\section*{Effective penetration depth of a clean film thinner than the coherence length}

\subsection*{Premises and conventions}

A superconducting film fills the slab $0\le z\le d$ and is unbounded in $x$ and $y$. SI units are used, all fields are static, and the supercurrent is the film's sole source of magnetism. The vector potential points along $x$ and depends on $z$ alone:
\begin{equation}
\mathbf A=A(z)\,\hat{\mathbf x},\qquad
\mathbf B=\nabla\times\mathbf A=B(z)\,\hat{\mathbf y},\qquad B=\frac{dA}{dz}.
\label{eq:geom}
\end{equation}
This $\mathbf A$ has no divergence and no component normal to the surfaces. The gauge is fixed by taking the phase of the order parameter to be uniform, so adding a constant to $A$ produces a state with a different current. A bar denotes the thickness average, $\bar f=d^{-1}\int_0^d f\,dz$.

\paragraph{Premise 1: the response.} The current density is linear in $\mathbf A$ and obeys Pippard's law,
\begin{equation}
\mu_0\,\mathbf j(\mathbf r)=-\frac{3}{4\pi\xi_0\lambda_L^2}
\int\frac{\mathbf R\,[\mathbf R\cdot\mathbf A(\mathbf r')]}{R^4}\,e^{-R/\xi}\,d^3r',
\qquad \mathbf R=\mathbf r'-\mathbf r .
\label{eq:pippard}
\end{equation}
Here $\lambda_L$ is the London penetration depth and $\xi_0$ the coherence length of the pure metal.

\paragraph{Premise 2: the range.} The range $\xi$ of the response is given by
\begin{equation}
\frac1\xi=\frac1{\xi_0}+\frac1\ell ,
\label{eq:range}
\end{equation}
where the mean free path $\ell$ counts scattering in the interior and excludes the surfaces. The lengths $\lambda_L$, $\xi_0$ and $\ell$ are constants at the temperature considered, independent of position, thickness and field. A film is called clean when $\ell\gg\xi_0$, so that $\xi\simeq\xi_0$.

\paragraph{Premise 3: the surfaces.} Equation~(\ref{eq:pippard}) is read as a sum over straight paths that end at $\mathbf r$. At a \emph{diffuse} surface a path is cut off, so the integral runs over the interior of the film. At a \emph{specular} surface a path continues by mirror reflection, and $R$ is the distance measured along it.

\paragraph{Definition.} The local London law is $\mu_0 j=-A/\lambda^2$. For a uniform $A$, the effective penetration depth is defined as the $\lambda$ that gives the correct mean current:
\begin{equation}
\mu_0\,\bar j=-\frac{A}{\lambda_{\rm eff}^2}.
\label{eq:def}
\end{equation}
Steps 1 to 6 calculate $\lambda_{\rm eff}$. Steps 7 and 8 connect it with a magnetic field parallel to the film.

\subsection*{Step 1. The unbounded metal}

\paragraph{Predict.} Let $A$ be uniform throughout all space. Which power of $\xi$ does the integral in Eq.~(\ref{eq:pippard}) produce? Count the powers of $R$ before reading on.

\medskip
Take the polar axis along $z$, so that $R_x=R\sin\theta\cos\varphi$ and $d^3r'=R^2\,dR\,\sin\theta\,d\theta\,d\varphi$. The powers of $R$ cancel, and the radial integral is $\int_0^\infty e^{-R/\xi}dR=\xi$. For the $x$ component the angular integral is
\begin{equation}
\int_0^{2\pi}\cos^2\varphi\,d\varphi\int_0^\pi\sin^3\theta\,d\theta=\frac{4\pi}{3}.
\end{equation}
The $y$ and $z$ components vanish because their integrands are odd in $R_x$. The response therefore has the London form, with a bulk local depth $\lambda_b$:
\begin{equation}
\mu_0 j=-\frac{A}{\lambda_b^2},\qquad
\frac1{\lambda_b^2}=\frac1{\lambda_L^2}\,\frac{\xi}{\xi_0}.
\label{eq:bulk}
\end{equation}
The response is proportional to the first power of $\xi$, the length over which each path collects the vector potential.

\subsection*{Step 2. Reduction to one dimension}

Since $A$ depends on $z'$ alone, the integral over each plane $z'={\rm const}$ can be done once for all profiles. Put $w=z'-z$, and let $\rho$ be the distance within the plane, so that $R^2=\rho^2+w^2$ and $R_x=\rho\cos\varphi$.

\paragraph{Predict.} Does the contribution of a plane stay finite as $w\to0$?

\medskip
The transverse components again vanish by symmetry. The azimuthal integral gives $\pi$, and $\rho\,d\rho=R\,dR$ at fixed $w$. With the substitution $R=|w|t$,
\begin{equation}
\int\frac{R_x^2}{R^4}\,e^{-R/\xi}\,dx'dy'
=\pi\int_{|w|}^\infty\frac{R^2-w^2}{R^3}\,e^{-R/\xi}\,dR
=\pi\,k\!\left(\frac{|w|}{\xi}\right),
\end{equation}
where
\begin{equation}
k(s)=\int_1^\infty\left(\frac1t-\frac1{t^3}\right)e^{-st}\,dt=E_1(s)-E_3(s).
\label{eq:kernel}
\end{equation}
The exponential integrals are $E_n(s)=\int_1^\infty t^{-n}e^{-st}dt$. This definition gives $E_n'=-E_{n-1}$ and, for $n>1$, $E_n(0)=1/(n-1)$. The variable $t=1/|\cos\theta|$ labels the direction of a path, and large $t$ means a path nearly parallel to the film.

The kernel $k$ is positive and decreasing. It diverges logarithmically as $s\to0$, because of the term $1/t$, so the contribution of a plane does not stay finite. Using $\xi_0\lambda_L^2=\xi\lambda_b^2$, Pippard's law becomes
\begin{equation}
\mu_0 j(z)=-\frac{3}{4\xi\lambda_b^2}\int k\!\left(\frac{|z-z'|}{\xi}\right)A(z')\,dz'.
\label{eq:oned}
\end{equation}
The divergence is integrable:
\begin{equation}
\int_0^\infty k(s)\,ds=\int_1^\infty\left(\frac1{t^2}-\frac1{t^4}\right)dt=\frac23 .
\label{eq:norm}
\end{equation}
For uniform $A$ in all space the integral in Eq.~(\ref{eq:oned}) is thus $4\xi A/3$, which reproduces Eq.~(\ref{eq:bulk}).

\subsection*{Step 3. Specular surfaces}

\paragraph{Predict.} In a film with $d\ll\xi$, a steep path meets the surfaces many times within one range $\xi$. Do mirror reflections weaken the response to a uniform $A$?

\medskip
A reflection reverses the $z$ component of the direction of a path and preserves the $x$ component, which is the one that couples to $\mathbf A$. Each zigzag path can therefore be unfolded into a straight line through a stack of mirror images of the film. Equation~(\ref{eq:oned}) then holds with $z'$ running over the whole axis and with $A$ continued by
\begin{equation}
A(-z)=A(z),\qquad A(z+2d)=A(z).
\end{equation}
The continuation of a constant is the same constant, so the integral is that of the unbounded metal:
\begin{equation}
\lambda_{\rm eff}=\lambda_b=\lambda_L\sqrt{\xi_0/\xi}\qquad\mbox{(specular surfaces, any $d$)}.
\label{eq:spec}
\end{equation}
The reflections leave the response unchanged. For a nonuniform $A$, averaging Eq.~(\ref{eq:oned}) over one period $2d$ replaces $A$ by $\bar A$ under the integral. Hence $\mu_0\bar j=-\bar A/\lambda_b^2$ holds for every profile between specular surfaces.

\subsection*{Step 4. Diffuse surfaces: the current profile}

\paragraph{Predict.} Now cut the paths off at the surfaces and keep $A$ uniform. Is the current uniform? If it is not, is its magnitude largest at the surfaces or in the middle?

\medskip
The integral in Eq.~(\ref{eq:oned}) now runs from $0$ to $d$. Insert Eq.~(\ref{eq:kernel}) and exchange the order of integration, which is allowed because the integrand is positive. Splitting the range at $z'=z$ gives
\begin{equation}
\int_0^d e^{-|z-z'|t/\xi}\,dz'=\frac{\xi}{t}\left[2-e^{-zt/\xi}-e^{-(d-z)t/\xi}\right].
\end{equation}
By Eq.~(\ref{eq:norm}), the constant term in the bracket yields the bulk current. Thus $\mu_0 j(z)=-f(z)A/\lambda_b^2$, with
\begin{equation}
f(z)=1-\frac34\int_1^\infty\left(\frac1{t^2}-\frac1{t^4}\right)
\left[e^{-zt/\xi}+e^{-(d-z)t/\xi}\right]dt .
\label{eq:profile}
\end{equation}
Each exponential removes the part of the paths that would lie beyond one surface. Differentiation gives
\begin{equation}
\frac{df}{dz}=\frac{3}{4\xi}\left[k\!\left(\frac z\xi\right)-k\!\left(\frac{d-z}{\xi}\right)\right].
\end{equation}
Since $k$ decreases, this derivative is positive for $z<d/2$ and negative for $z>d/2$. The magnitude of the current is largest in the middle of the film, although the vector potential is the same everywhere.

\subsection*{Step 5. The thickness average}

\paragraph{Predict.} On which combination of lengths does $\bar f$ depend? For a thick film, does it approach $1$ exponentially or as a power of the thickness?

\medskip
Introduce the reduced thickness $a=d/\xi$. Each exponential in Eq.~(\ref{eq:profile}) has the thickness average $(1-e^{-at})/(at)$. Comparison with the definition~(\ref{eq:def}) gives
\begin{equation}
\frac1{\lambda_{\rm eff}^2}=\frac{F(a)}{\lambda_b^2}=\frac1{\lambda_L^2}\,\frac{\xi}{\xi_0}\,F(a),
\label{eq:main}
\end{equation}
where $F=\bar f$ is the Fuchs--Sondheimer function for diffuse surfaces,
\begin{equation}
F(a)=1-\frac{3}{2a}\int_1^\infty\left(\frac1{t^3}-\frac1{t^5}\right)\left(1-e^{-at}\right)dt .
\label{eq:FS}
\end{equation}
Because $\int_1^\infty(t^{-3}-t^{-5})\,dt=1/4$, its closed form is
\begin{equation}
F(a)=1-\frac{3}{8a}+\frac{3}{2a}\left[E_3(a)-E_5(a)\right].
\label{eq:closed}
\end{equation}
The integral in Eq.~(\ref{eq:FS}) is positive, so $F<1$. The kernel is positive, so $F>0$. Diffuse surfaces therefore make $\lambda_{\rm eff}$ larger than $\lambda_b$ at every thickness.

The bracket in Eq.~(\ref{eq:closed}) lies between $0$ and $e^{-a}/4$, so a thick film has $F\simeq1-3\xi/(8d)$. The approach to $1$ follows a power law: each surface removes as much current as a layer of thickness $3\xi/16$ carries in the bulk.

\subsection*{Step 6. The thin film}

\paragraph{Predict.} By Step 1 the response is proportional to the length of the paths. For $d\ll\xi$ this suggests replacing $\xi$ by $d$, which would give $F\propto a$. Which paths escape this argument, and what do they add?

\medskip
To sort the paths by direction, put $c=|\cos\theta|=1/t$ in Eq.~(\ref{eq:FS}) and use $\frac32\int_0^1(1-c^2)\,dc=1$:
\begin{equation}
F(a)=\frac32\int_0^1(1-c^2)\left[1-\frac ca\left(1-e^{-a/c}\right)\right]dc .
\label{eq:angular}
\end{equation}
A path crosses the film in a length $d/c$. For $c\gg a$ this length is shorter than $\xi$, and the square bracket reduces to $a/(2c)$. For $c\ll a$ the range $\xi$ limits the path, and the bracket tends to $1$. The directions between $c\sim a$ and $c\sim1$ thus contribute $(3a/4)\int dc/c$, that is, $(3a/4)\ln(1/a)$. The grazing paths add a logarithm.

To find the constant that accompanies the logarithm, average Eq.~(\ref{eq:oned}) directly, with both positions measured in units of $\xi$:
\begin{equation}
F(a)=\frac{3}{4a}\int_0^a\!\int_0^a k(|s_1-s_2|)\,ds_1\,ds_2
=\frac{3}{2a}\int_0^a(a-s)\,k(s)\,ds .
\label{eq:triangle}
\end{equation}
The second form follows because pairs of points at separation $s$ occur with weight $2(a-s)$. Since $s\le a$, a thin film samples the kernel at small argument.

The standard representation of $E_1$ and the relation $E_3'=-E_2$ give
\begin{equation}
E_1(s)=-\gamma-\ln s+\int_0^s\frac{1-e^{-v}}{v}\,dv,\qquad
E_3(s)=\frac12-\int_0^sE_2(v)\,dv,
\end{equation}
where $\gamma$ is Euler's constant, approximately 0.5772. Both integrands lie between $0$ and $1$. Subtracting the two expressions therefore gives
\begin{equation}
k(s)=-\ln s-\gamma-\frac12+r(s),\qquad 0<r(s)<2s .
\label{eq:smalls}
\end{equation}

\paragraph{Predict.} Insert Eq.~(\ref{eq:smalls}) into Eq.~(\ref{eq:triangle}). What constant stands beside $\ln(1/a)$, and how large can the contribution of $r$ be?

\medskip
The three integrals needed are
\begin{equation}
\int_0^a(a-s)\,ds=\frac{a^2}{2},\qquad \int_0^a(a-s)\,s\,ds=\frac{a^3}{6},
\end{equation}
\begin{equation}
-\int_0^a(a-s)\ln s\,ds=\frac{a^2}{2}\left(\ln\frac1a+\frac32\right).
\end{equation}
The constants combine to $\frac32-\gamma-\frac12=1-\gamma$, which is approximately 0.423. The remainder contributes less than $(3/2a)(2a^3/6)=a^2/2$. Hence
\begin{equation}
F(a)=\frac{3a}{4}\left(\ln\frac1a+1-\gamma\right)+\delta,\qquad 0<\delta<\frac{a^2}{2}.
\label{eq:Fthin}
\end{equation}
The ratio of $\delta$ to the first term vanishes as $a\to0$. In Eq.~(\ref{eq:main}) the factor $\xi$ cancels against $a=d/\xi$, and the result is
\begin{equation}
\frac1{\lambda_{\rm eff}^2}\simeq\frac1{\lambda_L^2}\,\frac{3d}{4\xi_0}
\left[\ln\frac{\xi}{d}+1-\gamma\right].
\label{eq:result}
\end{equation}
It holds under Premises 1 to 3 for diffuse surfaces, uniform $A$ and $d\ll\xi$.

The mean free path has dropped out of the prefactor and survives in the logarithm. In the clean limit $\xi$ becomes $\xi_0$. A specular film then has $\lambda_{\rm eff}=\lambda_L$, whereas in a diffuse film $\lambda_{\rm eff}$ grows with decreasing thickness as $\lambda_L\sqrt{\xi_0/d}$, divided by the square root of a logarithmic factor.

\subsection*{Step 7. A parallel field that differs on the two faces}

\paragraph{Predict.} By Eq.~(\ref{eq:geom}), a uniform $A$ has no magnetic field. In what sense can $\lambda_{\rm eff}$ describe a film in a parallel field?

\medskip
Write the fields at the faces as $B(0)=B_m-\Delta B/2$ and $B(d)=B_m+\Delta B/2$. Amp\`ere's law and its integral across the film are
\begin{equation}
\frac{dB}{dz}=-\mu_0 j,\qquad \Delta B=-\mu_0\,d\,\bar j .
\label{eq:ampere}
\end{equation}
Equation~(\ref{eq:oned}) is linear and symmetric under $z\to d-z$, so the parts of $A$ that are even and odd about the midplane can be treated separately. The even part has an odd field, with values $\mp\Delta B/2$ at the faces. The odd part has an even field, with the value $B_m$ at both faces, and contributes neither to $\bar A$ nor to $\bar j$.

If the even part is nearly uniform, Eqs.~(\ref{eq:def}) and (\ref{eq:ampere}) give
\begin{equation}
\bar A=\frac{\lambda_{\rm eff}^2}{d}\,\Delta B .
\label{eq:jump}
\end{equation}
Thus $\lambda_{\rm eff}$ relates the mean vector potential to the jump of the field across the film, and hence to the net current.

To check the uniformity, calculate the field of the current~(\ref{eq:profile}). That current has one sign, so its field runs monotonically from $-\Delta B/2$ to $\Delta B/2$. Between the midplane and a face, this field changes $A$ by at most $(|\Delta B|/2)(d/2)$. Dividing by Eq.~(\ref{eq:jump}) bounds the relative variation, in this first iteration, by
\begin{equation}
\epsilon=\frac{d^2}{4\lambda_{\rm eff}^2}.
\label{eq:eps}
\end{equation}
Treating the even part as uniform is self-consistent when $\epsilon\ll1$.

\subsection*{Step 8. A parallel field that is equal on the two faces}

\paragraph{Predict.} For $\Delta B=0$ the vector potential is odd about the midplane. Does the logarithm of Eq.~(\ref{eq:result}) survive in the diamagnetic response of a diffuse film?

\medskip
Assume weak screening, so that the current can be calculated from the unscreened potential $A=B_m(z-d/2)$. Multiplying Amp\`ere's law by $z-d/2$ and integrating by parts gives
\begin{equation}
\bar B-B_m=\frac{\mu_0}{d}\int_0^d\left(z-\frac d2\right)j\,dz
\equiv-B_m\,\frac{d^2}{12\lambda_{\rm odd}^2}.
\label{eq:odddef}
\end{equation}
The last equality defines $\lambda_{\rm odd}$, normalised so that a local law with depth $\lambda$ gives $\lambda_{\rm odd}=\lambda$. Weak screening requires the fractional reduction $d^2/(12\lambda_{\rm odd}^2)$ to be small.

Insert Eq.~(\ref{eq:oned}) and put $p=z/d-1/2$:
\begin{equation}
\frac1{\lambda_{\rm odd}^2}=\frac{9a}{\lambda_b^2}\int_{-1/2}^{1/2}\!\int_{-1/2}^{1/2}p\,p'\,k(a|p-p'|)\,dp\,dp'.
\end{equation}
Pairs at separation $u=|p-p'|$ carry the weight
\begin{equation}
2\int_{-1/2}^{1/2-u}p\,(p+u)\,dp=\frac{1-3u+2u^3}{6},
\end{equation}
so that
\begin{equation}
\frac1{\lambda_{\rm odd}^2}=\frac{3a}{2\lambda_b^2}\int_0^1(1-3u+2u^3)\,k(au)\,du .
\label{eq:odd}
\end{equation}
The polynomial integrates to $1-\frac32+\frac12=0$. Every term of Eq.~(\ref{eq:smalls}) that is independent of $u$ therefore drops out, including $\ln a$. Since $-\int_0^1u^n\ln u\,du=1/(n+1)^2$, the term $-\ln u$ gives $1-\frac34+\frac18=\frac38$, while $r$ contributes a term of order $a$. For $d\ll\xi$,
\begin{equation}
\frac1{\lambda_{\rm odd}^2}\simeq\frac1{\lambda_L^2}\,\frac{9d}{16\,\xi_0}.
\label{eq:oddthin}
\end{equation}
The logarithm does not survive. A diffuse film has one effective depth for its net current and another for its diamagnetic response to equal fields on both faces.

\subsection*{Numerical illustration}

Consider a film of thickness 40 nm in a parallel field. As a model of a tin film, take the assumed parameters $\lambda_L=$ 35 nm, $\xi_0=$ 250 nm and $\ell=$ 5000 nm. They are not measured values, and the results below are those of the model.

Equation~(\ref{eq:range}) gives $\xi=$ 238 nm, so that $a=$ 0.168. With specular surfaces, Eq.~(\ref{eq:spec}) gives $\lambda_{\rm eff}=\lambda_b=$ 35.9 nm, which is less than the thickness.

\paragraph{Predict.} With diffuse surfaces, is $\lambda_{\rm eff}$ still less than the thickness? Estimate it from Eq.~(\ref{eq:result}).

\medskip
The bracket in Eq.~(\ref{eq:result}) equals 2.21. The first term of Eq.~(\ref{eq:Fthin}) is then 0.278, and the thin-film formula gives $\lambda_{\rm eff}\simeq$ 68.0 nm. The closed form~(\ref{eq:closed}) gives $F=$ 0.291 and $\lambda_{\rm eff}=$ 66.5 nm, which exceeds the thickness. The two values of $F$ differ by $\delta=$ 0.0130, below the bound $a^2/2=$ 0.0141. The thin-film formula overestimates the depth by 2.3 percent.

Let the field be $B_a=$ 1 mT on one face and zero on the other, with linear response as in Premise 1. By Eq.~(\ref{eq:ampere}) the film carries a sheet current of magnitude $B_a/\mu_0=$ 796 A/m for either kind of surface. Equation~(\ref{eq:jump}) gives $\bar A/B_a=$ 110 nm for diffuse surfaces and 32.2 nm for specular ones. The diffuse film thus needs a mean vector potential 3.44 times as large to carry the same current. Its uniformity parameter is $\epsilon=$ 0.090, below one tenth; by Step 3, the specular value needs no such condition.

With the field $B_a$ on both faces, the net current vanishes. For diffuse surfaces Eq.~(\ref{eq:odd}) gives $\lambda_{\rm odd}=$ 122 nm, and its thin-film limit~(\ref{eq:oddthin}) gives 117 nm. By Eq.~(\ref{eq:odddef}) the mean field in the film lies 0.90 percent below the applied field, consistent with weak screening. The same model film therefore responds with a depth of 122 nm to equal fields on its faces, and with $\lambda_{\rm eff}=$ 66.5 nm to a difference between them.

Both depths of a diffuse film rise above the constant specular value as the film gets thinner and merge with their thin-film forms, Eqs.~(\ref{eq:result}) and (\ref{eq:oddthin}); $\lambda_{\rm odd}$, which lacks the logarithm, rises faster. The curves show the depths against $d$ at fixed $\lambda_L=$ 35 nm, $\xi_0=$ 250 nm and $\ell=$ 5000 nm, with the model film marked at 40 nm. They are calculated for a uniform $A$ ($\lambda_{\rm eff}$) and an unscreened $A$ ($\lambda_{\rm odd}$), so the diffuse curves describe a film in a parallel field only while $\epsilon\ll1$ and screening is weak, conditions that fail at the thick end of the plot.

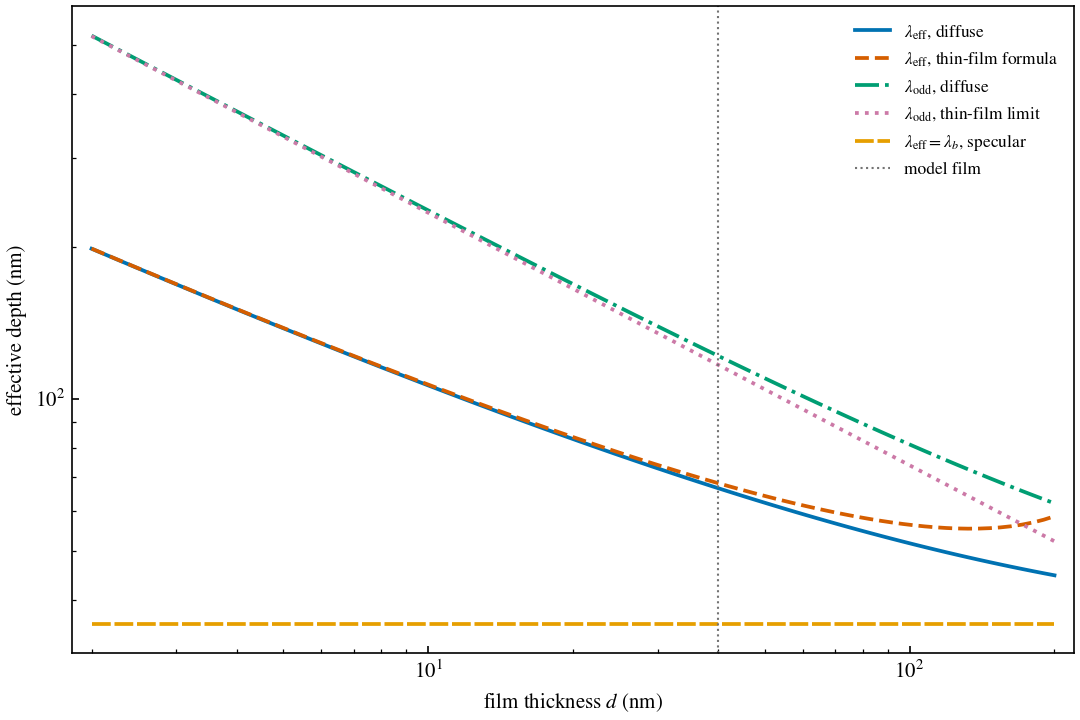

